\section*{Gain and bandwidth of a mode-matched ring gyroscope}

\textbf{Lecturer:} Here is the problem. A thin, uniform nickel ring vibrates in its plane in two matched bending modes, each with two wavelengths around the rim. Both have the frequency $f_0=30\ \mathrm{kHz}$, and the sense mode has the quality factor $Q=2000$. A control loop holds the peak radial displacement of the drive mode at $X=1\ \mu\mathrm{m}$. The sense mode runs open loop.

(a) Find the sense amplitude $Y$ for a steady rate $\Omega_0=1\ \mathrm{rad/s}$ about the ring's axis.

(b) Find the rate bandwidth, meaning the rate frequency at which the response has fallen by $\sqrt2$.

(c) Find the product of $Y/\Omega_0$ and bandwidth, and repeat for $Q=8000$ at the same $X$.

(d) Let the rate oscillate at 50 Hz with peak value $\Omega_0$. Compare the sense amplitudes for the two values of $Q$.

\textbf{Student:} How can I start without the density and elastic constants of nickel?

\textbf{Lecturer:} The stiffness enters through $f_0$, which is given. The density will multiply both inertia and Coriolis force, so it will cancel. Take small displacements, work to first order in the rate, and assume that the supports neither change the mode shapes nor couple the modes. Let $x$ and $y$ be the radial displacements at the antinodes of the drive and sense modes. The rim does not stretch, so the radial displacement $u$ and tangential displacement $v$ obey $u+\partial v/\partial\theta=0$:
\begin{equation}
u=x\cos2\theta+y\sin2\theta,\qquad
v=-\tfrac12x\sin2\theta+\tfrac12y\cos2\theta .
\end{equation}

\textbf{Student:} The Coriolis acceleration is $2\Omega$ times velocity. Why not write $2\Omega\dot x$ on the sense side and be done?

\textbf{Lecturer:} That holds for a point mass whose drive and sense motions are perpendicular translations. On the ring, each mode combines radial and tangential motion, so we must project the force onto the sense shape $(\sin2\theta,\tfrac12\cos2\theta)$. With $\theta$ and $\Omega$ positive in the same sense, the Coriolis force per mass is $2\Omega\dot v$ radially and $-2\Omega\dot u$ tangentially. The drive motion contributes, averaged over the rim,
\begin{equation}
\left\langle-\Omega\dot x\sin^22\theta-\Omega\dot x\cos^22\theta\right\rangle=-\Omega\dot x .
\end{equation}
The inertia of the sense shape, per ring mass, is
\begin{equation}
\left\langle\sin^22\theta+\tfrac14\cos^22\theta\right\rangle=\tfrac58 .
\end{equation}
A changing rate adds the Euler force per mass, $\dot\Omega v$ radially and $-\dot\Omega u$ tangentially, whose projection is $-\tfrac12\dot\Omega x$. Its further part, $-\dot\Omega$ times the ring radius, is uniform around the rim and averages to zero against $\cos2\theta$. Dividing by $\tfrac58$ gives, with $\omega=2\pi f_0$,
\begin{equation}
\ddot y+\frac{\omega}{Q}\dot y+\omega^2y=-2k\Omega\dot x-k\dot\Omega x,\qquad k=\frac45 .
\end{equation}
For your point mass, $k=1$.

\textbf{Student:} For a steady rate I can finish that. With $x=X\cos\omega t$, the right side is $2k\Omega_0\omega X\sin\omega t$. Inertia and stiffness cancel at resonance, so damping alone balances the force.

\textbf{Lecturer:} Then $y=-Y\cos\omega t$, and matching the sine terms gives
\begin{equation}
\frac{\omega^2}{Q}Y=2k\Omega_0\omega X
\quad\Longrightarrow\quad
Y=\frac{2kQX\Omega_0}{\omega}.
\end{equation}
Here $\omega=188\ \mathrm{krad/s}$. The answer to (a) is
\begin{equation}
Y=\frac{2\times\frac45\times 2000\times 1\ \mu\mathrm{m}\times 1\ \mathrm{rad/s}}{188\ \mathrm{krad/s}}
=16.98\ \mathrm{nm}.
\end{equation}

\textbf{Student:} For (b), the resonance has a half-power width $\omega/Q$. Isn't that the bandwidth?

\textbf{Lecturer:} That width counts both sides of the resonance. A rate at frequency $\nu$ moves the force to $\omega+\nu$ and $\omega-\nu$, so each sideband travels only half the width before it reaches a half-power point. The envelope shows this directly. Write $x=X\,\mathrm{Re}\,e^{i\omega t}$ and $y=-\mathrm{Re}[a(t)e^{i\omega t}]$. The equation of motion is satisfied if
\begin{equation}
\ddot a+\left(2i\omega+\frac{\omega}{Q}\right)\dot a+\frac{i\omega^2}{Q}a
=kX\left(2i\omega\Omega+\dot\Omega\right).
\end{equation}

\textbf{Student:} You are about to throw terms away. On what grounds?

\textbf{Lecturer:} Compare them at rate frequency $\nu$. Relative to $2i\omega\dot a$, the term $\ddot a$ has size $\nu/(2\omega)$ and the term $\omega\dot a/Q$ has size $1/(2Q)$. Relative to $2i\omega\Omega$, the term $\dot\Omega$ has size $\nu/(2\omega)$. For every rate frequency and $Q$ in this problem, these ratios are below one thousandth. The two terms kept on the left are a quarter cycle apart, so they cannot cancel and promote the small ones. Dividing by $2i\omega$ leaves
\begin{equation}
\dot a+\omega_{\mathrm b}a=kX\Omega(t),\qquad
\omega_{\mathrm b}=\frac{\omega}{2Q}.
\end{equation}
For $\Omega=\Omega_0\cos\nu t$, the settled envelope has the peak value
\begin{equation}
A(\nu)=\frac{kX\Omega_0}{\sqrt{\omega_{\mathrm b}^2+\nu^2}} .
\end{equation}
It falls by $\sqrt2$ at $\nu=\omega_{\mathrm b}$. For (b),
\begin{equation}
\omega_{\mathrm b}=\frac{188\ \mathrm{krad/s}}{2\times 2000}
=47.12\ \mathrm{rad/s},
\end{equation}
or $\omega_{\mathrm b}/(2\pi)=7.50\ \mathrm{Hz}$.

\textbf{Student:} So I multiply, and $Q$ drops out?

\textbf{Lecturer:} Yes:
\begin{equation}
\frac{Y}{\Omega_0}\,\omega_{\mathrm b}
=\frac{2kQX}{\omega}\,\frac{\omega}{2Q}=kX=\frac45X .
\end{equation}
The units are $\mathrm{m/(rad/s)}$ times $\mathrm{rad/s}$, which leaves a length. For (c),
\begin{center}
\begin{tabular}{cccc}
$Q$ & $Y/\Omega_0$ in nm/(rad/s) & $\omega_{\mathrm b}$ in rad/s & product in $\mu$m\\
\hline
2000 & 16.98 & 47.12 & 0.800\\
8000 & 67.91 & 11.78 & 0.800
\end{tabular}
\end{center}

\textbf{Student:} Suppose I quote the bandwidth in hertz. Does the product still equal $\tfrac45X$?

\textbf{Lecturer:} No. With the rate still in rad/s, it becomes $kX/(2\pi)$, because the bandwidth number has been divided by $2\pi$.

\textbf{Student:} I still object. The larger $Q$ gives a larger signal at steady rate. Why shouldn't it help equally in (d)?

\textbf{Lecturer:} Put $\nu=2\pi\times 50\ \mathrm{Hz}=314\ \mathrm{rad/s}$ into $A(\nu)$. This exceeds both bandwidths, so $\nu$ is the larger term under the root. For $Q=2000$,
\begin{equation}
A=\frac{\frac45\times 1\ \mu\mathrm{m}\times 1\ \mathrm{rad/s}}
{\sqrt{(47.12\ \mathrm{rad/s})^2+(314.2\ \mathrm{rad/s})^2}}
=2.518\ \mathrm{nm}.
\end{equation}
For $Q=8000$, the same formula gives $A=2.545\ \mathrm{nm}$. The steady-rate amplitude grew by a factor of 4.0, but this one grows by a factor of 1.010.

\textbf{Student:} Then could a still larger $Q$ rescue the oscillating signal?

\textbf{Lecturer:} Within this envelope equation, lowering $\omega_{\mathrm b}$ towards zero brings $A$ up to at most
\begin{equation}
\frac{kX\Omega_0}{\nu}=2.546\ \mathrm{nm}.
\end{equation}
At fixed $k$, $\Omega_0$ and $\nu$, raising that ceiling requires a larger drive amplitude $X$. The same $X$ sets the gain-bandwidth product.

The curves for the two values of $Q$ lie far apart at slow rates, but they have nearly merged with the falling ceiling $kX\Omega_0/\nu$ by the 50 Hz of part (d). Plotted is the peak envelope $A$ against the rate frequency $\nu/(2\pi)$ for $Q=2000$ and $Q=8000$, with $X=1\ \mu\mathrm{m}$ and $\Omega_0=1\ \mathrm{rad/s}$ held fixed.

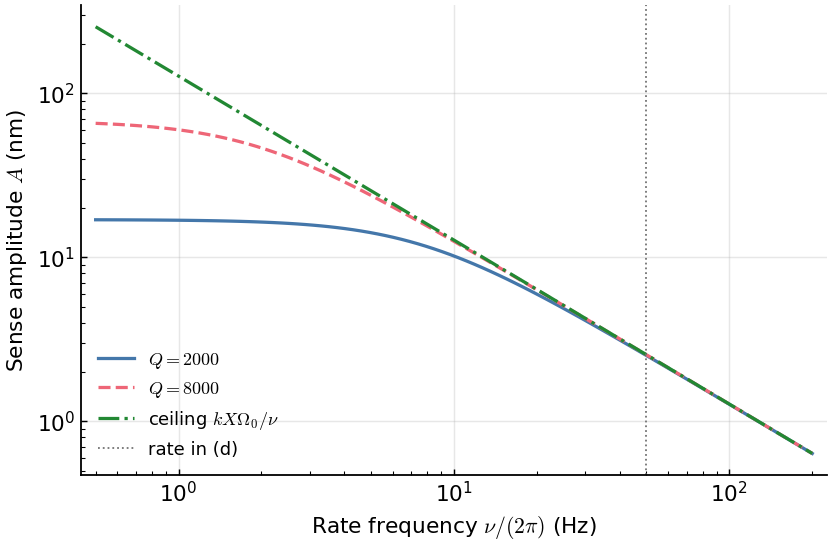

